\section{Distortion cancellation in anti-series varactors}

Two varactors joined back to back carry opposite changes of charge, so that part of their nonlinearity cancels. For a capacitance proportional to $(V+\phi)^{-n}$ with $n\ge 1/2$, a suitable ratio of the two areas removes the third-order term of the charge as a function of the terminal voltage. This appendix derives that ratio, its sensitivity to an area error and the special case $n=1/2$.

\subsection{Premises and sign conventions}

\begin{enumerate}
\item Each diode $i=1,2$ holds a charge that depends on its instantaneous voltage alone. With $V_i$ the reverse voltage, positive when the cathode is above the anode, and $u_i=V_i+\phi>0$, its differential capacitance is
\begin{equation}
C_i(u_i)=A_i\,\kappa\,u_i^{-n},\qquad n>0 .
\label{eq:law}
\end{equation}
The diodes share $\kappa$, $\phi$ and $n$ and differ in the area $A_i$. Conduction current and series resistance are zero.
\item The cathodes meet at the centre node $c$. The anodes are the outer terminals $a$ (diode 1) and $b$ (diode 2). At rest both anodes have the same potential and the centre node lies higher by $V>0$, so that $u_1=u_2=U$ with $U=V+\phi$.
\item The bias circuit sets the charge of the centre node before the signal is applied. During the signal this charge stays constant: the node floats.
\item The signal voltage $v=V_b-V_a$ between the outer terminals is prescribed, with $v=0$ at rest.
\end{enumerate}

The area ratio is $r=A_2/A_1$. By \eqref{eq:law} the capacitances at rest are $C_1$ and $C_2=rC_1$, and their series combination is
\begin{equation}
C_0=\frac{C_1C_2}{C_1+C_2}=\frac{r}{1+r}\,C_1 .
\label{eq:c0}
\end{equation}

\subsection{Voltage of one diode as a function of its charge}

Let $Q_i$ be the change of the charge on the cathode side of diode $i$, counted from rest. Then $dQ_i=C_i(u_i)\,du_i$. With the scaled variables
\begin{equation}
x_i=\frac{u_i-U}{U},\qquad s_i=\frac{Q_i}{C_iU},
\end{equation}
where $C_i$ without an argument is the value at rest, the capacitance is $C_i(1+x_i)^{-n}$. Hence $ds_i=(1+x_i)^{-n}dx_i$. Both diodes obey the same equation,
\begin{equation}
\frac{dx}{ds}=(1+x)^n,\qquad x(0)=0 .
\label{eq:ode}
\end{equation}
For $n\neq1$, separation of variables gives
\begin{equation}
x(s)=\bigl[1+(1-n)s\bigr]^{1/(1-n)}-1,
\label{eq:xs}
\end{equation}
and for $n=1$ it gives $x=e^s-1$.

The expansion about rest follows from \eqref{eq:ode} for every $n$. Differentiating once more and replacing $dx/ds$ each time,
\begin{align}
\frac{d^2x}{ds^2}&=n(1+x)^{n-1}\frac{dx}{ds}=n(1+x)^{2n-1},\\
\frac{d^3x}{ds^3}&=n(2n-1)(1+x)^{2n-2}\frac{dx}{ds}=n(2n-1)(1+x)^{3n-2}.
\end{align}
At $s=0$, where $x=0$, the three derivatives are $1$, $n$ and $n(2n-1)$. Taylor's theorem then gives
\begin{equation}
x(s)=s+\frac n2\,s^2+\frac{n(2n-1)}6\,s^3+O(s^4).
\label{eq:xser}
\end{equation}

\subsection{Voltage of the pair as a function of the common charge}

The charge of the centre node is the sum of the two cathode charges. Since it is constant, $Q_1+Q_2=0$, and we write $Q_1=q$, $Q_2=-q$. The anode of diode 2 carries the opposite of its cathode charge, so $q$ is the charge that has entered at terminal $b$.

The terminal voltage is the difference of the two reverse voltages:
\begin{equation}
v=(V_c-V_a)-(V_c-V_b)=V_1-V_2=U(x_1-x_2).
\label{eq:v}
\end{equation}
Define
\begin{equation}
w=\frac vU,\qquad y=\frac q{C_0U},\qquad \delta=\frac{r-1}{r+1}.
\end{equation}
Here $\delta$ measures the imbalance of the areas and lies between $-1$ and $1$. From \eqref{eq:c0}, the fractions of $y$ that appear in the two diodes are
\begin{equation}
s_1=\frac{r}{1+r}\,y=\frac{1+\delta}2\,y,\qquad
s_2=-\frac{1}{1+r}\,y=-\frac{1-\delta}2\,y .
\label{eq:s12}
\end{equation}
Write $p=(1+\delta)/2$ and $m=(1-\delta)/2$. Then $p+m=1$, $p-m=\delta$ and $pm=(1-\delta^2)/4$, so that
\begin{align}
p^2-m^2&=(p+m)(p-m)=\delta,\\
p^3+m^3&=(p+m)^3-3pm(p+m)=\frac{1+3\delta^2}4 .
\end{align}
Insertion of \eqref{eq:xser} and \eqref{eq:s12} into $w=x(py)-x(-my)$ yields
\begin{equation}
w=y+\beta_2y^2+\beta_3y^3+O(y^4),
\label{eq:wy}
\end{equation}
\begin{equation}
\beta_2=\frac{n\delta}2,\qquad
\beta_3=\frac{n(2n-1)(1+3\delta^2)}{24}.
\label{eq:beta}
\end{equation}
The quadratic terms of the two diodes subtract, while the cubic terms add.

\subsection{Charge as a function of the terminal voltage}

The derivative $dw/dy=p(1+x_1)^n+m(1+x_2)^n$ is positive. The charge is therefore a single-valued function of the voltage, and it has a power series about rest,
\begin{equation}
y=w+k_2w^2+k_3w^3+O(w^4).
\label{eq:yw}
\end{equation}
Its first coefficient is 1 because $dw/dy=1$ at rest. To find the others, substitute \eqref{eq:yw} into \eqref{eq:wy}. Through third order, $y^2=w^2+2k_2w^3$ and $y^3=w^3$. Hence
\begin{equation}
w=w+(k_2+\beta_2)w^2+(k_3+2\beta_2k_2+\beta_3)w^3+O(w^4).
\end{equation}
Both brackets must vanish, which gives
\begin{equation}
k_2=-\beta_2,\qquad k_3=2\beta_2^2-\beta_3 .
\label{eq:inv}
\end{equation}
The quadratic term thus contributes to the cubic one upon inversion, with a sign opposite to that of the direct term when $n>1/2$. With \eqref{eq:beta},
\begin{align}
k_3&=\frac{n^2\delta^2}2-\frac{n(2n-1)(1+3\delta^2)}{24}\nonumber\\
&=\frac n{24}\Bigl[3(2n+1)\delta^2-(2n-1)\Bigr].
\label{eq:k3}
\end{align}

Two limits check this expression. For $r\to\infty$, $\delta\to1$ and $C_0\to C_1$: diode 1 takes the whole signal voltage. Equation \eqref{eq:k3} then gives $k_3=n(n+1)/6$, which is also the cubic coefficient of the integral of $(1+w)^{-n}$. For equal areas, $\delta=0$ and
\begin{equation}
k_3=-\frac{n(2n-1)}{24}.
\label{eq:equal}
\end{equation}
For $n>1/2$ the two limits have opposite signs, so an intermediate area ratio makes $k_3$ vanish.

\subsection{Area ratio for cancellation}

Since $n>0$, the condition $k_3=0$ is equivalent to
\begin{equation}
\delta^2=\frac{2n-1}{3(2n+1)} .
\label{eq:delta}
\end{equation}
The right-hand side is smaller than 1 for every $n>0$, because $2n-1<6n+3$. It is non-negative if and only if $n\ge1/2$. For $0<n<1/2$ the bracket in \eqref{eq:k3} is positive for every $\delta$, and no area ratio cancels the third order.

To return to the area ratio, let $\sigma=r+1/r$. Dividing $(r-1)^2$ and $(r+1)^2$ by $r$ gives
\begin{equation}
\delta^2=\frac{\sigma-2}{\sigma+2},\qquad
\sigma=\frac{2(1+\delta^2)}{1-\delta^2}.
\end{equation}
With \eqref{eq:delta} this becomes
\begin{equation}
\sigma=2\,\frac{3(2n+1)+(2n-1)}{3(2n+1)-(2n-1)}=2\,\frac{8n+2}{4n+4},
\end{equation}
and therefore
\begin{equation}
\boxed{\;r+\frac1r=\frac{4n+1}{n+1},\qquad n\ge\frac12\;}
\label{eq:main}
\end{equation}
Multiplication by $(n+1)r$ turns this into a quadratic equation with the solutions
\begin{equation}
r=\frac{4n+1\pm\sqrt{3(4n^2-1)}}{2(n+1)} .
\label{eq:r}
\end{equation}
Their product is 1, so they describe the same pair with the two diodes exchanged. Neither $V$ nor $\phi$ enters \eqref{eq:main}: under the stated premises the cancellation persists when the bias tunes the capacitance.

The zero of the cubic coefficient moves from $r=1$ for $n=1/2$ to $r=2$ for $n=1$ and $r=2.38$ for $n=3/2$, and for the two larger exponents $k_3$ changes sign there. The curves show $k_3$ from \eqref{eq:k3} as a function of the area ratio, each at a fixed $n$. Ratios below 1 are omitted because they describe the same pairs with the diodes exchanged.

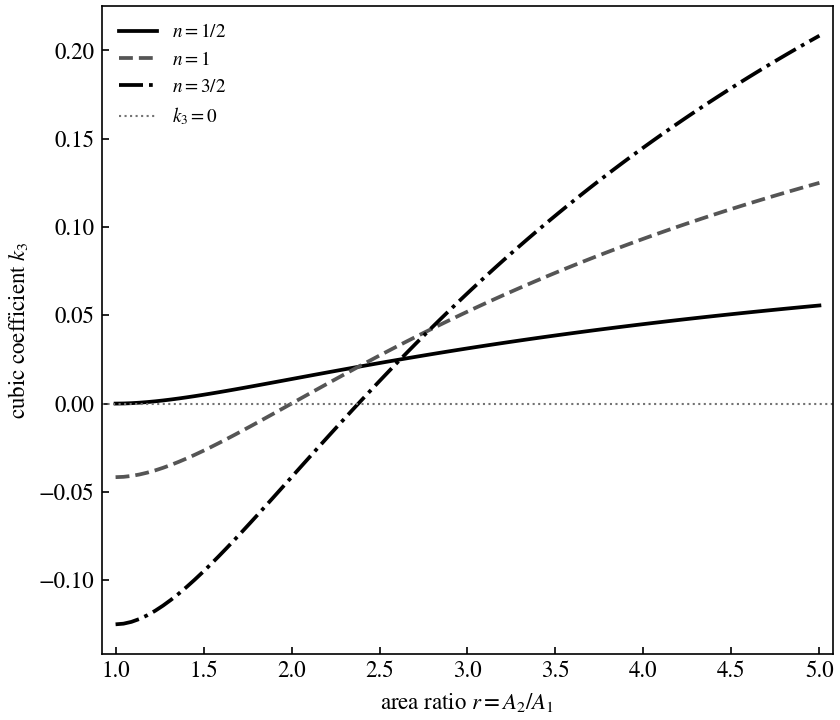

\subsection{The case of exponent one half}

For $n=1/2$, \eqref{eq:main} gives $r+1/r=2$, hence $r=1$. Equation \eqref{eq:xs} reduces to $x=(1+s/2)^2-1$, and \eqref{eq:s12} gives $s_1=y/2=-s_2$. Without any expansion,
\begin{equation}
w=\Bigl(1+\frac y4\Bigr)^2-\Bigl(1-\frac y4\Bigr)^2=y,
\qquad q=C_0v .
\end{equation}
The pair is a linear capacitor to all orders. Let a diode be regarded as conducting once its reverse voltage becomes negative, that is, once $u_i<\phi$. The smaller of the two $u_i$ is $U(1-|y|/4)^2$, so the linear range is
\begin{equation}
|v|\le4\bigl(U-\sqrt{\phi U}\bigr).
\end{equation}

\subsection{Remaining second order and the role of the source}

At the cancelling ratio with $r>1$, \eqref{eq:delta} has the root $\delta_0=\sqrt{(2n-1)/[3(2n+1)]}$, and \eqref{eq:inv} leaves
\begin{equation}
k_2=-\frac n2\,\delta_0 .
\label{eq:k2}
\end{equation}
This is nonzero for $n>1/2$. Its effect on a circuit follows by splitting the terminal voltage into orders of the drive, $w=w_1+w_2+w_3+\dots$. The third-order part of the charge is
\begin{equation}
y_3=w_3+2k_2w_1w_2+k_3w_1^3 .
\label{eq:orders}
\end{equation}
A source impedance converts the second-order current into a voltage $w_2$, and the middle term then produces third-order charge even when $k_3=0$. If the external circuit has zero impedance at zero frequency and at all second-order frequencies, $w_2=0$. With $k_3=0$ there remains $y_3=w_3$, the response of the linear capacitor $C_0$. A linear external circuit that has no free oscillation then gives $w_3=0$.

\subsection{Intermodulation and sensitivity to the area ratio}

Let two tones of equal amplitude $A$ appear across the pair, $w_1=(A/U)(\cos\theta_1+\cos\theta_2)$ with $\theta_j=\omega_jt$. The cube of the bracket contains
\begin{equation}
3\cos^2\theta_1\cos\theta_2=\frac32\cos\theta_2+\frac32\cos2\theta_1\cos\theta_2,
\end{equation}
and the last product contributes $\frac34\cos(2\theta_1-\theta_2)$. Relative to the linear charge of one tone, the cubic term therefore has the amplitude
\begin{equation}
\rho=\frac34\,|k_3|\left(\frac AU\right)^2
\label{eq:im}
\end{equation}
at the frequency $2\omega_1-\omega_2$.

An error in the area ratio restores part of this term. From the definition of $\delta$,
\begin{equation}
\frac{d\delta}{d\ln r}=\frac{2r}{(r+1)^2}=\frac{1-\delta^2}2 .
\end{equation}
Differentiating \eqref{eq:k3} and using $1-\delta_0^2=4(n+1)/[3(2n+1)]$,
\begin{equation}
\left.\frac{dk_3}{d\ln r}\right|_{\delta_0}
=\frac{n(2n+1)}4\,\delta_0\,\frac{1-\delta_0^2}2
=\frac{n(n+1)}6\,\delta_0 .
\label{eq:sens}
\end{equation}
The slope is the cubic coefficient of a single diode multiplied by $\delta_0$.

\subsection{Illustration: a hyperabrupt GaAs pair in a phase shifter}

Consider a model hyperabrupt GaAs pair with $n=1.5$ and an assumed $\phi=1.3$ V. Equation \eqref{eq:main} requires $r+1/r=2.80$. The solution with $r>1$ is
\begin{equation}
r=2.380,\qquad \delta_0=0.4082.
\end{equation}

The pair is to have $C_0=0.5$ pF at $V=5$ V. By \eqref{eq:c0}, $C_1=(1+1/r)C_0=0.710$ pF and $C_2=rC_1=1.69$ pF. The areas follow from the depletion-layer relation $C_i=\varepsilon_r\varepsilon_0A_i/W$. With an assumed depletion width $W=1$ $\mu$m at this bias and $\varepsilon_r=12.87$ for GaAs at 300 K (compiled value, Rakita 2019), the model areas are
\begin{equation}
A_1=6.23\times1000\ \mu\mathrm{m}^2,\qquad
A_2=14.8\times1000\ \mu\mathrm{m}^2 .
\end{equation}

The pair terminates a line of real impedance $Z_0=50$ $\Omega$ at the frequency $f=5$ GHz. For the time factor $e^{j\omega t}$ and the load $1/(j\omega C_0)$, the reflection coefficient is
\begin{equation}
\Gamma=\frac{1-j\omega C_0Z_0}{1+j\omega C_0Z_0},\qquad
\arg\Gamma=-2\arctan(\omega C_0Z_0),
\end{equation}
with $|\Gamma|=1$. The bias changes the capacitance as $C_0\propto(V+\phi)^{-n}$ and so shifts the phase.

Two closely spaced tones near $f$, each of amplitude $A=0.5$ V across the pair, test the linearity. The circuit is assumed to have zero impedance at zero frequency and at the second-order frequencies, as required after \eqref{eq:orders}. By \eqref{eq:ode}, $x_1$ and $x_2$ have opposite signs, so \eqref{eq:v} bounds each $U|x_i|$ by $|v|\le2A$. The reverse voltages stay positive because $2A$ is below the lowest bias. The last column lists $20\log_{10}\rho$ for a pair with equal areas and the same $C_0$, from \eqref{eq:equal} and \eqref{eq:im}.

\begin{center}
\begin{tabular}{cccc}
$V$ (V) & $C_0$ (pF) & $\arg\Gamma$ (degrees) & equal areas (dB)\\
\hline
2 & 1.32 & $-128.5$ & $-53.3$\\
5 & 0.5 & $-76.3$ & $-64.6$\\
10 & 0.208 & $-36.2$ & $-74.7$
\end{tabular}
\end{center}

The phase range is 92.3 degrees. At the ratio $r=2.380$ the cubic term is zero in all three rows. If the fabricated ratio is off by 2 \%, \eqref{eq:sens} and \eqref{eq:im} give, to first order in this error, a level of $-81.1$ dB at the lowest bias.

The full characteristic \eqref{eq:xs} supplies a check without a power series. Solving $w=x(py)-x(-my)$ for $y$ at $v=\pm2A$ and $V=2$ V gives two charges $y_+$ and $y_-$. The odd part of the charge departs from the linear law by the fraction
\begin{equation}
D=\frac{y_+-y_-}{2w_+}-1,\qquad w_+=\frac{2A}U .
\end{equation}
For equal areas $|D|=1.12$ \%, and for the cancelling ratio $|D|=0.0298$ \%, less than a tenth as much. Since $k_3=0$ at the cancelling ratio, this remainder comes from the fifth and higher odd orders.